Kinetic parameters of silane growth from the pressure shift of the half-coverage temperature

PROBLEM

A silicon film grows from SiH₄ by gas-source molecular beam epitaxy at pressures around p₀ = 0.01 mTorr. The surface is described by the following model.

(i) Molecules of mass m = 32.1 amu arrive with the wall flux of a Maxwellian gas, F = p/√(2π m kB Tg), where kB is the Boltzmann constant. The gas temperature Tg = 300 K is independent of the substrate temperature T.

(ii) The surface has Ns sites per unit area. A fraction θ of them, distributed at random, carry one hydrogen atom each. A molecule needs two free sites and adsorbs at the rate S₀F(1 − θ)² per unit area. It adds one Si atom to the film and four H atoms to the surface, and these spread at once over free sites.

(iii) Hydrogen leaves as H₂ by a first-order process that removes kNsθ hydrogen atoms per unit area and time.

(iv) The coefficients are S₀ = s exp(−Ea/kB T) and k = ν exp(−Ed/kB T). The parameters s, Ea, ν and Ed are unknown constants, with ΔE = Ed − Ea > 0.

For the model surface take the assumed site density Ns = 7 × 10¹⁴ cm⁻² and, for the film, the assumed atomic density n = 5 × 10²² cm⁻³.

At each of five pressures the substrate temperature is adjusted until the steady coverage is θ = 1/2. The temperature T½ and the growth rate R½ are then read. The values below were made for this exercise and are rounded as data are.

p (mTorr) | T½ (K) | R½ (pm/s)
0.001 | 699 | 0.0514
0.004 | 728 | 0.243
0.01 | 751 | 0.661
0.025 | 779 | 1.72
0.1 | 816 | 8.11

Each value of 1/T½ has the standard uncertainty σy = 4 × 10⁻⁶ K⁻¹, which corresponds to σT = 2.3 K at the middle pressure. Each value of ln R½ has the standard uncertainty σz = 0.03. These reading errors include the rounding and are mutually independent. The pressures and the setting of the coverage are taken as free of error, except in part 5.

1. Derive T½ as a function of pressure.
2. Find which parameters the temperatures determine, and what the growth rates add.
3. Infer ΔE, Ed, Ea, ν and s.
4. Propagate the reading errors to these parameters.
5. Find the effect of a miscalibrated pressure gauge, a misjudged coverage and a thermometer offset.
6. Give the shift of T½ per decade of pressure, predict the transition at 0.05 mTorr, and find the pressure and temperature dependence of the growth rate at the transition.

SOLUTION

1. The transition temperature

Premises (ii) and (iii) give the hydrogen balance

Ns dθ/dt = 4S₀F(1 − θ)² − kNsθ.   (1)

The right side falls monotonically from a positive value at θ = 0 to a negative value at θ = 1, so there is one steady state, and it is stable. With u = 4S₀F/(kNs) it obeys

u(1 − θ)² = θ,   θ = [1 + 2u − √(1 + 4u)]/(2u).   (2)

Each adsorbed molecule adds the volume 1/n to the film. The steady growth rate therefore has two equal forms,

R = S₀F(1 − θ)²/n = kNsθ/(4n).   (3)

For u → ∞ the coverage tends to 1 and R tends to kNs/(4n), which is independent of the flux: growth is hydrogen-limited. For u → 0 the coverage tends to 0 and R tends to S₀F/n: growth is adsorption-limited. We define the transition by θ = 1/2. By (2) this means u = 2, or

2S₀F = kNs.   (4)

Inserting (iv) gives exp(ΔE/kB T½) = νNs/(2sF), so that

1/T½ = (kB/ΔE) ln[νNs/(2sF)].   (5)

This temperature is positive and finite if νNs > 2sF. In terms of it,

u = 2 exp[(ΔE/kB)(1/T − 1/T½)].   (6)

Thus θ > 1/2 below T½ and θ < 1/2 above it. Since F is proportional to p, differentiation of (5) gives

dT½/d ln p = kB T½²/ΔE.   (7)

The shift is positive: raising the pressure extends the hydrogen-limited side to higher temperature.

2. What the data determine

Put x = ln(p/p₀), so that F = F₀ exp(x), with F₀ the flux at p₀. Equation (5) is then a straight line for y = 1/T½:

y = a − bx,   a = 1/T₀,   b = kB/ΔE.   (8)

Here T₀ is the transition temperature at p₀. The ratio of the two coefficients is

L = a/b = ΔE/(kB T₀) = ln[νNs/(2sF₀)].   (9)

The temperatures thus fix ΔE and ν/s. Adding the same energy to Ed and Ea, or multiplying ν and s by the same factor, leaves (5) unchanged, so the temperatures cannot separate adsorption from desorption.

The growth rates supply two more relations. At θ = 1/2, equation (3) reads

R½ = kNs/(8n) = S₀F/(4n).   (10)

In the first form ln R½ equals a constant minus Ed y/kB. With (8), the quantity z = ln(R½/Ru), where Ru = 1 pm/s, is a second straight line:

z = c + gx,   g = Ed b/kB = Ed/ΔE.   (11)

Let R₀ = Ru exp(c) be the rate at the transition at p₀. Solving (8) and (11) for the energies and (10) for the prefactors gives

ΔE = kB/b,   Ed = g kB/b,   Ea = (g − 1)kB/b,   (12)

ν = (8nR₀/Ns) exp(Ed a/kB),   s = (4nR₀/F₀) exp(Ea a/kB).   (13)

The four coefficients a, b, c and g therefore determine the four parameters uniquely. The energies contain neither of the assumed densities, while ν is proportional to n/Ns and s to n.

3. Inferred values

The five values of x lie symmetrically about zero, so Σx = 0 and Σx³ = 0, and Q = Σx² = 12.28. The errors within each line are equal, so the least-squares fits have equal weights. With Σx = 0 their normal equations decouple:

a = Σy/5,   b = −Σxy/Q,   c = Σz/5,   g = Σxz/Q.   (14)

The data give

a = 0.0013290 K⁻¹, that is T₀ = 752.4 K,
b = 4.516 × 10⁻⁵ K⁻¹, so that L = 29.43,
c = -0.432, that is R₀ = 0.649 pm/s,
g = 1.0948.

The sums of squared residuals, divided by σy² and σz² respectively, are χ² = 2.4 for the temperatures and χ² = 2.0 for the rates. Five points and two coefficients leave an expected value of 3 for each. Both sums lie below it, so the straight lines describe the data within the stated errors.

Premise (i) gives F₀ = 3.58 × 10¹⁵ cm⁻² s⁻¹. Equations (12) and (13) then yield, for the model surface,

ΔE = 1.908 eV,   Ed = 2.089 eV,   Ea = 0.181 eV,
ν = 3.6 × 10¹² s⁻¹,   s = 0.059.

At T₀ the coefficients are k = 0.0371 s⁻¹ and S₀ = 0.00363. The values satisfy ΔE > 0, and they satisfy νNs > 2sF up to the highest pressure, as (5) requires.

4. Propagation of the reading errors

The estimates (14) are linear in the data. For independent errors the variance of a linear combination is the sum of the variances multiplied by the squared coefficients. Hence

σa = σy/√5,   σb = σy/√Q,   σc = σz/√5,   σg = σz/√Q.   (15)

The covariance of a and b is −σy²Σx/(5Q) = 0, and that of c and g vanishes in the same way. The two lines use independent readings, so all four coefficients are uncorrelated. Their uncertainties are σa = 1.8 × 10⁻⁶ K⁻¹, σb = 1.1 × 10⁻⁶ K⁻¹, σc = 0.013 and σg = 0.0086. From here on errors are carried to first order.

Energy difference. From ΔE = kB/b we have δΔE/ΔE = −δb/b. With b = 1/(LT₀) and σT = T₀²σy,

σ(ΔE)/ΔE = σb/b = (L/√Q)(σT/T₀).   (16)

The relative temperature error is amplified by L/√Q = 8.4, giving σb/b = 2.5 %. Widening the range of ln p increases Q and reduces this factor.

Separate energies. Differentiating (12) gives

δEd = ΔE δg − Ed δb/b,   δEa = ΔE δg − Ea δb/b,

and therefore

σ²(Ed) = (ΔE σg)² + (Ed σb/b)²,
σ²(Ea) = (ΔE σg)² + (Ea σb/b)².   (17)

The growth rates contribute ΔE σg = 0.016 eV to both. The temperatures contribute 0.053 eV to Ed and 0.0046 eV to Ea. The temperature readings are thus the larger source of error for Ed, and the rate readings are the larger source for Ea. The results are

ΔE = (1.908 ± 0.048) eV,
Ed = (2.089 ± 0.055) eV,
Ea = (0.181 ± 0.017) eV.

Adsorption without a barrier would give g = 1. The fitted g exceeds 1 by 11 standard uncertainties, so within the model the data require activated adsorption.

Prefactors. From (13),

δ ln ν = δc + (Ed/kB) δa + δEd/(kB T₀).   (18)

The error δEd is built from δb and δg, so the three terms are uncorrelated. The same holds for ln s with Ea in place of Ed:

σ²(ln ν) = σc² + (Ed σa/kB)² + [σ(Ed)/(kB T₀)]²,
σ²(ln s) = σc² + (Ea σa/kB)² + [σ(Ea)/(kB T₀)]².   (19)

This gives σ(ln ν) = 0.85 and σ(ln s) = 0.26. One standard uncertainty corresponds to a factor of 2.3 in ν and a factor of 1.3 in s.

Correlation. By (18) the covariance of Ed and ln ν is σ²(Ed)/(kB T₀). Their correlation coefficient is

ρ = σ(Ed)/[kB T₀ σ(ln ν)] = 0.9986.   (20)

In ln k = ln ν − Ed/(kB T), evaluated at a fixed temperature equal to the fitted T₀, the last term of (18) cancels. What remains is

σ²(ln k) = σc² + (Ed σa/kB)².   (21)

The desorption coefficient at that temperature is therefore known to 4.5 %. The larger uncertainty of ν comes from the extrapolation to 1/T = 0.

5. Errors common to all readings

Pressure gauge. Let every true pressure be λ times its reading. The ratios p/p₀, and hence a, b, c and g, are unchanged, while F₀ becomes λF₀. By (12) and (13) the energies and ν stay the same, and s must be divided by λ.

Coverage. Let the coverage taken for 1/2 be in truth the same value θ* in every run. By (2), u is still constant along the measured line, so both slopes keep their meaning and the energies are unchanged. Equation (3) now gives k = 4nR/(Nsθ*) and S₀ = nR/[F(1 − θ*)²]. Comparison with (10) shows that

ν must be multiplied by 1/(2θ*), and s by 1/[4(1 − θ*)²].   (22)

For θ* = 0.55 these factors are 0.909 and 1.23.

Thermometer. Let every true temperature exceed its reading by δT. To first order each y needs the correction δy = −y² δT. On the fitted line this is

δy = −(a² − 2abx + b²x²) δT.

Inserting it into (14) and using Σx = Σx³ = 0 gives

δa = −(a² + b²Q/5) δT,   δb = −2ab δT.

The rates are unaffected, so g is unchanged and all three energies receive the same relative correction:

δΔE/ΔE = δEd/Ed = δEa/Ea = 2 δT/T₀.   (23)

The exponents in (13) are gL and (g − 1)L. With δL = δa/b − L δb/b,

δL = (aL − bQ/5) δT,   δ ln ν = g δL,   δ ln s = (g − 1) δL.   (24)

For δT = 10 K the energies rise by 2.7 %, ln ν rises by 0.43 and ln s by 0.037.

6. Predictions

By (8) and (9), T½ = T₀L/(L − x). The local shift (7) at p₀ is T₀/L = 25.6 K per unit of ln p. A tenfold increase of pressure from p₀ raises the transition by

T₀ ln 10/(L − ln 10) = 63.9 K,

and a tenfold decrease lowers it by

T₀ ln 10/(L + ln 10) = 54.6 K.

The fitted coefficients are uncorrelated, so the uncertainties of points on the two lines follow from (15):

σ(T½) = T½² σy √(1/5 + x²/Q),   σ(ln R½) = σz √(1/5 + x²/Q).   (25)

At 0.05 mTorr the model predicts T½ = (796.0 ± 1.6) K and R½ = 3.78 pm/s, the latter with a relative uncertainty of 1.9 %.

To find how the rate varies about the transition, take the logarithm of (2), ln u = ln θ − 2 ln(1 − θ), and differentiate:

q = d ln θ/d ln u = (1 − θ)/(1 + θ).   (26)

At fixed T, u is proportional to p and R to θ, so q is the order of the growth rate in pressure. At fixed p, the derivative of ln u with respect to 1/(kB T) is ΔE. The second form of (3) then gives the apparent activation energy

Eapp = −∂ ln R/∂(1/kB T) = Ed − qΔE.   (27)

It runs from Ed in the hydrogen-limited regime to Ea in the adsorption-limited regime. At half coverage q = 1/3 and Eapp = (2Ed + Ea)/3 = 1.45 eV.

Along the transition line pressure and temperature change together, with 1/(kB T½) falling by 1/ΔE per unit of ln p. The two contributions add to

d ln R½/d ln p = q + Eapp/ΔE = Ed/ΔE,

which is the exponent g of equation (11).

The bend from steep, hydrogen-limited growth to nearly flat, adsorption-limited growth moves to higher temperature as the pressure rises. The figure shows this with R(T) from (2) and (3), using the inferred parameters, at fixed pressures of 0.001, 0.01 and 0.1 mTorr. The five readings lie along the transition line R½ = kNs/(8n), which crosses each curve at its T½ and is steeper there because Ed exceeds Eapp.

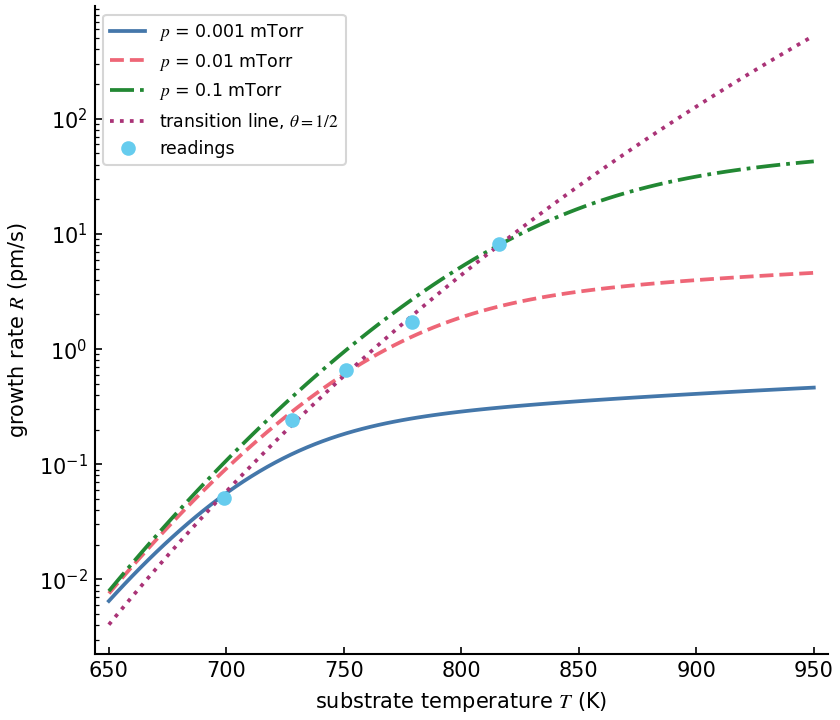

